\section*{The question and its terms}

A molecule that dissociates on a surface needs free sites for its fragments. As the surface fills, such groups of free sites become rarer, and uptake slows. The aim is to find the coverage as a function of exposure when $n>1$ free sites are needed.

The following conventions are used.
\begin{itemize}
\item $N$ is the number of adsorption sites per unit area.
\item $\theta$ is the fraction of these sites that are filled, and $u=1-\theta$ is the free fraction.
\item $F$ is the number of molecules that strike unit area per unit time.
\item $S$ is the probability that a striking molecule adsorbs dissociatively, and $S_0$ is its value on the clean surface.
\item $q$ is the number of sites filled by each adsorbed molecule, with $1\le q\le n$.
\end{itemize}

The derivation rests on five premises.
\begin{enumerate}
\item Each striking molecule meets a group of $n$ sites. If all $n$ are free, it dissociates with probability $S_0$; otherwise it returns to the gas.
\item Between impacts the fragments redistribute, so that each site is filled with probability $\theta$, independently of the others.
\item Nothing desorbs, and $N$, $q$, $S_0$ and $F$ are constant in time.
\item The area contains so many sites that $\theta$ can be treated as a smooth function of time.
\item The surface is clean at the start: $\theta=0$ at $t=0$.
\end{enumerate}

\section*{Step 1: from free sites to sticking}

\textbf{Predict.} One site is free with probability $1-\theta$. What is the probability that all $n$ sites of a group are free?

\textbf{Answer.} By premise 2 the sites are independent, so their probabilities multiply. The group is free with probability $(1-\theta)^n$. Premise 1 multiplies this by the probability of dissociation on a free group:
\begin{equation}
S(\theta)=S_0(1-\theta)^n .
\label{eq:stick}
\end{equation}
At $\theta=0$ this gives $S=S_0$, as the definition of $S_0$ requires.

\section*{Step 2: counting filled sites}

During a short time $dt$, unit area receives $F\,dt$ molecules. Of these, $S F\,dt$ adsorb.

\textbf{Predict.} By how much does the number of filled sites per unit area rise? Decide where $q$ enters and where $n$ enters before reading on.

\textbf{Answer.} Each adsorbed molecule fills $q$ sites, so the rise is $qSF\,dt$. The number of filled sites per unit area is $N\theta$, and premise 3 excludes any loss. Hence $N\,d\theta=qSF\,dt$, and with \eqref{eq:stick}
\begin{equation}
\frac{d\theta}{dt}=\frac{qS_0F}{N}\,(1-\theta)^n .
\label{eq:rate}
\end{equation}
The two integers have different tasks: $n$ sets how strongly filled sites block adsorption, and $q$ sets how many sites one event removes.

\section*{Step 3: one variable for the exposure}

The prefactor in \eqref{eq:rate} is constant and has the dimension of an inverse time. Define the dimensionless exposure
\begin{equation}
x=\frac{qS_0Ft}{N},
\qquad
\frac{dx}{dt}=\frac{qS_0F}{N}.
\label{eq:x}
\end{equation}
The chain rule gives $d\theta/dt=(d\theta/dx)(dx/dt)$. Dividing \eqref{eq:rate} by $dx/dt$ therefore leaves $d\theta/dx=(1-\theta)^n$.

\textbf{Predict.} What does this equation become for the free fraction $u=1-\theta$, and what is its starting value?

\textbf{Answer.} Since $du=-d\theta$, the sign changes:
\begin{equation}
\frac{du}{dx}=-u^n,\qquad u(0)=1 .
\label{eq:u}
\end{equation}

\section*{Step 4: a power that grows linearly}

\textbf{Predict.} Look for a power $u^s$ whose derivative with respect to $x$ is constant. Which exponent $s$ achieves this?

\textbf{Answer.} As long as $u>0$, the chain rule and \eqref{eq:u} give
\begin{equation}
\frac{d}{dx}u^s=s\,u^{s-1}\frac{du}{dx}=-s\,u^{s-1+n}.
\end{equation}
The dependence on $u$ disappears for $s=1-n$. The derivative is then $-s=n-1$, so
\begin{equation}
\frac{d}{dx}u^{-(n-1)}=n-1 .
\end{equation}
Integration from $0$ to $x$, with $u(0)=1$, gives
\begin{equation}
u^{-(n-1)}=1+(n-1)x .
\label{eq:linear}
\end{equation}

This step assumed $u>0$, which must now be justified. The solution starts at $u=1$ and is continuous. Suppose that it first reached zero at some finite $x_*$. Equation \eqref{eq:linear} would hold for every $x<x_*$, so $u$ would approach $[1+(n-1)x_*]^{-1/(n-1)}$ as $x\to x_*$. That value is positive, which contradicts $u(x_*)=0$. Thus $u$ stays positive at every finite exposure, and \eqref{eq:linear} holds for all $x\ge0$.

\section*{Step 5: the uptake law}

Both sides of \eqref{eq:linear} are positive. Raising them to the power $-1/(n-1)$ isolates $u$:
\begin{equation}
\boxed{\,1-\theta=\left[1+(n-1)x\right]^{-1/(n-1)},
\qquad x=\frac{qS_0Ft}{N}\,}
\label{eq:law}
\end{equation}

\textbf{Predict.} How would you check this result without repeating the integration?

\textbf{Answer.} Differentiate it. With $B=1+(n-1)x$,
\begin{equation}
\frac{du}{dx}
=-\frac{1}{n-1}\,B^{-1/(n-1)-1}\,(n-1)
=-B^{-n/(n-1)}=-u^n .
\end{equation}
At $x=0$ one has $B=1$ and $u=1$. Both parts of \eqref{eq:u} are satisfied.

\section*{Step 6: reading the law}

\textbf{The start.} From \eqref{eq:u}, $u'(0)=-1$. Differentiating once more gives $u''=-nu^{n-1}u'=nu^{2n-1}$, so $u''(0)=n$. The Taylor expansion of the coverage is therefore
\begin{equation}
\theta=x-\frac{n}{2}x^2+O(x^3).
\end{equation}
The first term does not contain $n$. The site requirement enters through the curvature.

\textbf{Predict.} What should \eqref{eq:law} become if $n$ approaches 1 at fixed $x$?

\textbf{Answer.} Put $m=n-1$. Then $\ln u=-\ln(1+mx)/m$, which tends to $-x$ as $m\to0$. Hence $u\to e^{-x}$, the solution of $du/dx=-u$ with $u(0)=1$. For $m>0$ and $x>0$ the inequality $\ln(1+mx)<mx$ gives $u>e^{-x}$. At equal $x$, the need for several free sites leaves more of the surface free than the one-site law does.

\textbf{The late stage.} Equation \eqref{eq:linear} shows what it costs to halve the free fraction: the quantity $1+(n-1)x$ must grow by the factor $2^{n-1}$. For $n=4$ this factor is 8. As $x\to\infty$,
\begin{equation}
u\,x^{1/(n-1)}\to(n-1)^{-1/(n-1)},
\end{equation}
so the free fraction falls as a power of exposure.

The coverage curves nearly coincide at small exposure and then separate, with a lower coverage at equal $x$ when more free sites are needed. They show $\theta$ from \eqref{eq:law} against $x$ on a logarithmic scale for $n=2$, 3 and 4, together with the one-site limit $1-e^{-x}$.

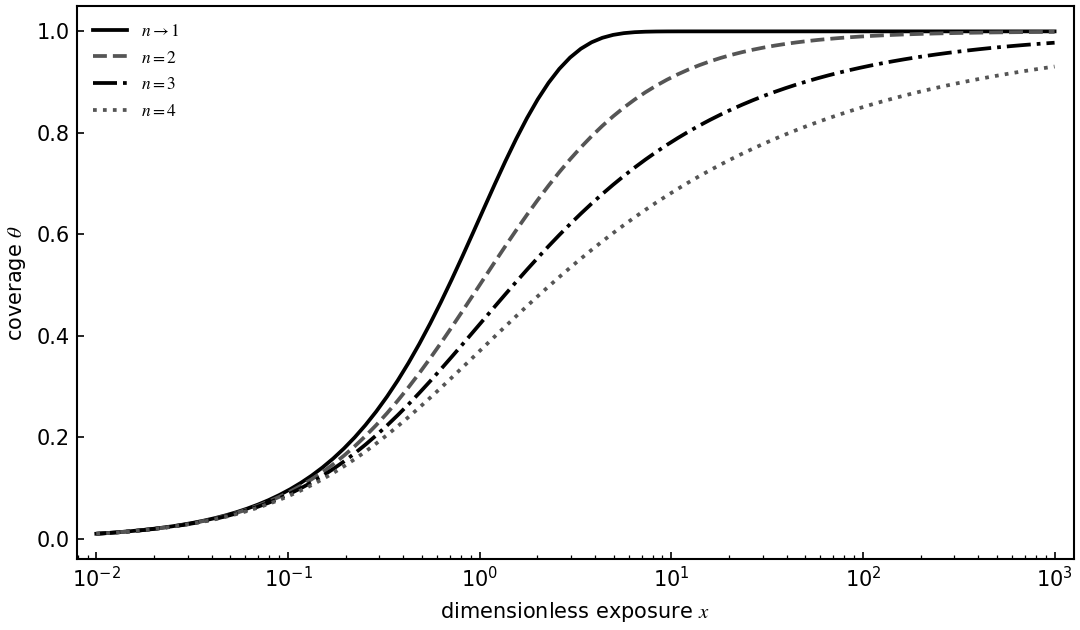

\textbf{Exposure for a chosen coverage.} Solving \eqref{eq:linear} for $x$ gives
\begin{equation}
x(\theta)=\frac{(1-\theta)^{-(n-1)}-1}{n-1}.
\label{eq:inverse}
\end{equation}

\textbf{Mean sticking.} The number of adsorbed molecules per unit area is $N\theta/q$, while $Ft$ molecules have struck it. Their ratio is the sticking probability averaged over the exposure:
\begin{equation}
\bar S=\frac{N\theta}{qFt}=S_0\frac{\theta}{x}.
\label{eq:mean}
\end{equation}

\section*{Step 7: from pressure to flux}

A numerical case needs $F$. Let the gas be ideal, with pressure $p$, temperature $T$, molecular mass $M$ and number density $\rho=p/(k_BT)$. Let its velocities follow the Maxwell distribution, and let $v$ be the velocity component towards the surface.

\textbf{Predict.} Which molecules with a given $v>0$ reach unit area within $dt$?

\textbf{Answer.} They are those in a layer of thickness $v\,dt$. Summing over all positive $v$ gives
\begin{equation}
F=\rho\int_0^\infty v\sqrt{\frac{M}{2\pi k_BT}}\,
e^{-Mv^2/(2k_BT)}\,dv
=\rho\sqrt{\frac{k_BT}{2\pi M}} .
\end{equation}
The integral follows from $\int_0^\infty v\,e^{-av^2}dv=1/(2a)$ with $a=M/(2k_BT)$. Inserting $\rho=p/(k_BT)$ yields
\begin{equation}
F=\frac{p}{\sqrt{2\pi Mk_BT}} .
\label{eq:flux}
\end{equation}

\section*{Numerical illustration: dichlorosilane on Si(100)}

Consider a model of SiH$_2$Cl$_2$ on Si(100) in which dissociation needs $n=4$ free sites. The model assumes $q=4$: the two hydrogen and two chlorine atoms each fill one site. It also assumes that the silicon atom of the molecule joins the surface without changing the number of free sites or the site density $N$. The remaining assumed parameters are $S_0=0.1$ and $N=7\ \mathrm{nm^{-2}}$.

The gas has a pressure of 0.001 Pa and a temperature of 300 K, and the clean surface is exposed for 10 s. With atomic masses of 28.085 amu for Si, 1.008 amu for H and 35.45 amu for Cl, the molecular mass is
\begin{equation}
M=m_{\mathrm{Si}}+2m_{\mathrm H}+2m_{\mathrm{Cl}}
=101\ \mathrm{amu}.
\end{equation}
Equation \eqref{eq:flux} gives the flux, and \eqref{eq:x} the exposure:
\begin{equation}
F=15.1\ \mathrm{nm^{-2}\,s^{-1}},
\qquad x=8.65.
\end{equation}

\textbf{Predict.} If sticking stayed at $S_0$, the surface would be full at $x=1$, after $N/(qS_0F)=1.16$ s. The exposure lasts longer than that. Is the surface full?

\textbf{Answer.} No. Each filled site lowers the chance of finding four free ones, and \eqref{eq:law} gives
\begin{equation}
1-\theta=(1+3x)^{-1/3}=0.334,
\qquad \theta=0.666.
\end{equation}
The sticking probability at this moment has fallen to $u^4$ times its initial value, which is 1.24\,\% of $S_0$. The mean over the exposure, from \eqref{eq:mean}, is $\bar S=0.00771$.

For a target coverage of 0.9, equation \eqref{eq:inverse} requires $x=333$. At the same flux this corresponds to a total exposure time of
\begin{equation}
t=\frac{N}{qS_0F}\,x=385\ \mathrm{s}.
\end{equation}
These coverages and times are results of the model with its assumed $q$, $S_0$ and $N$.